# Oral examination: a charge above a square layer of charges

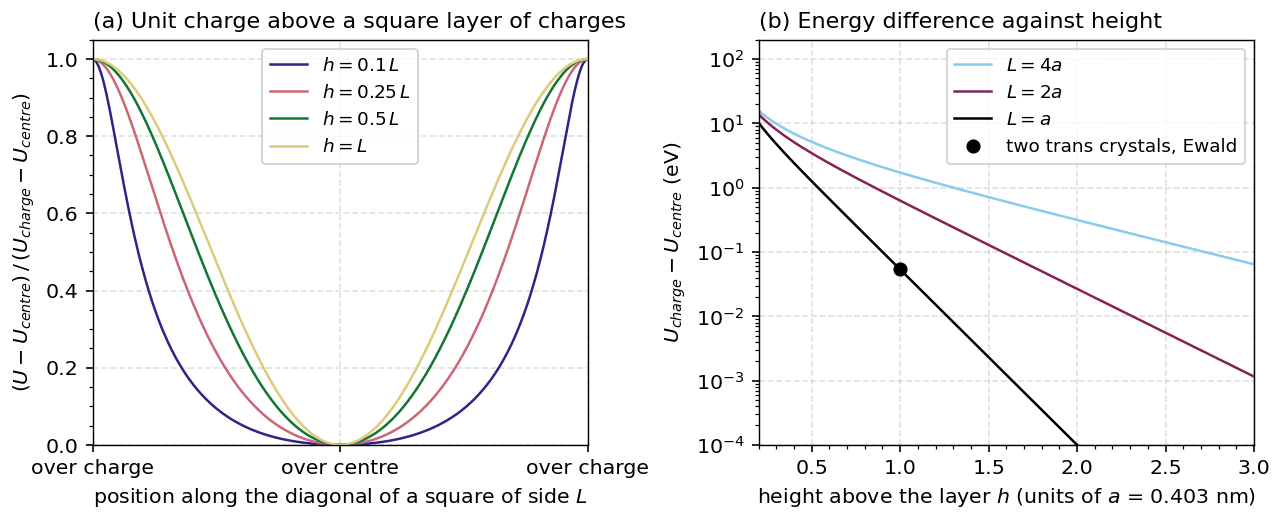

*A unit charge sits at height $h$ above an endless square layer of unit charges of the same sign, spaced $L$ apart. Its energy $U$ is calculated from Coulomb's law alone. Lengths in panel (b) are in units of $a$ = 0.403 nm.*

**Examiner:** Take the black curve in panel (b). What does raising the charge from $h=a$ to $h=2a$ do to the energy difference?

**Student:** The dot at 1.0 is at about 0.05 eV. At 2.0 the curve reaches the bottom of the frame, at $10^{-4}$ eV. That's a drop by a factor of about 500. The line is straight on a logarithmic scale, so the decay is exponential.

**Examiner:** Each pair of charges obeys a $1/r$ law. Where does an exponential come from?

**Student:** The layer's average charge acts equally over a charge and over a centre, so it cancels in the difference. What remains are ripples that repeat with the layer. The longest has wavelength $L$. In empty space Laplace's equation ties its sideways curvature to its vertical curvature, so it fades as $e^{-2\pi h/L}$. For $L=a$, one step of $a$ gives $e^{2\pi}\approx 535$, which fits my reading.

**Examiner:** Now double the spacing. Using only the dot, predict the dark red curve at $h=2a$.

**Student:** Height and spacing have both doubled, so $h/L$ is still 1. It's the same arrangement, enlarged. The energy difference should be the same as at the dot.

**Examiner:** Lay a ruler horizontally through the dot and follow it to the dark red curve.

**Student:** It meets the curve at about 1.8, before 2.0. At 2.0 the curve is already lower, between 0.02 and 0.03 eV. That's about half of what I predicted.

**Examiner:** What changed in the enlargement?

**Student:** Every distance doubled, so every Coulomb energy halved. I kept the shape and forgot the size. The law must be

$$U_{charge}-U_{centre}=\frac{1}{L}\,f\!\left(\frac{h}{L}\right),$$

with one function $f$ for all spacings. Panel (a) divides by the energy difference, so the factor $1/L$ drops out there and only $h/L$ labels the curves.

**Examiner:** Test your law with all three curves in panel (b).

**Student:** I'll choose $h/L=\tfrac12$. That means black at 0.5, dark red at 1.0 and light blue at 2.0. Black gives about 1.3 eV. Going to the other two points in turn, the value halves each time, within what I can read.

**Examiner:** Good. At $h/L=\tfrac12$ the black curve already looks straight, as if one wavelength were left. Does panel (a) agree? With only the longest ripples, the profile along the diagonal would be a cosine, and would pass through 0.5 midway between charge and centre.

**Student:** The green curve is the one for $h=0.5L$. Midway, it's clearly below 0.5. So a shorter ripple is still present, although panel (b) doesn't show it.

**Examiner:** Which ripple could hide like that?

**Student:** One with equal heights over a charge and over a centre, since panel (b) compares only those two places. The next-longest ripples run along the diagonals, with wavelength $L/\sqrt2$. From a charge to the centre is also $L/\sqrt2$, exactly one wavelength. They cancel in the difference but still bend the profile in between.

**Examiner:** So a straight line in panel (b) doesn't guarantee a cosine in panel (a). Which curve comes closest to one?

**Student:** The yellow one, at the greatest height. The shorter ripples fade faster.

**Examiner:** The dot comes from a separate calculation, an Ewald sum over whole crystals of SrTaO₂N. In both crystals nitrogen forms straight chains. Successive layers, $a$ apart, have their nitrogens directly above one another in one crystal and above the centres of the squares in the other. The dot is the energy difference per formula unit. Why does a single layer reproduce it?

**Student:** Nitrogen carries one more negative charge than oxygen, so the comparison comes down to repulsion between those extra charges. Each nitrogen has a layer above and one below, but every interaction is shared by two layers. That leaves one layer's worth per nitrogen. More distant layers add almost nothing, because of the exponential.

**Examiner:** Yes, for unscreened point charges on ideal cubic sites. The real compound has tilted octahedra, and its nitrogens sit mostly at right angles around tantalum, not in these straight chains. Last question: a layer with $L=3a$ isn't drawn. Give me the energy difference at $h=3a$, and then at $h=6a$.

**Student:** At $h=3a$, $h/L$ is 1, as at the dot. I divide the dot's value by 3 and get just under 0.02 eV. Going up to $6a$ adds one more spacing $L$, so I divide by 535. That leaves about $3\times10^{-5}$ eV.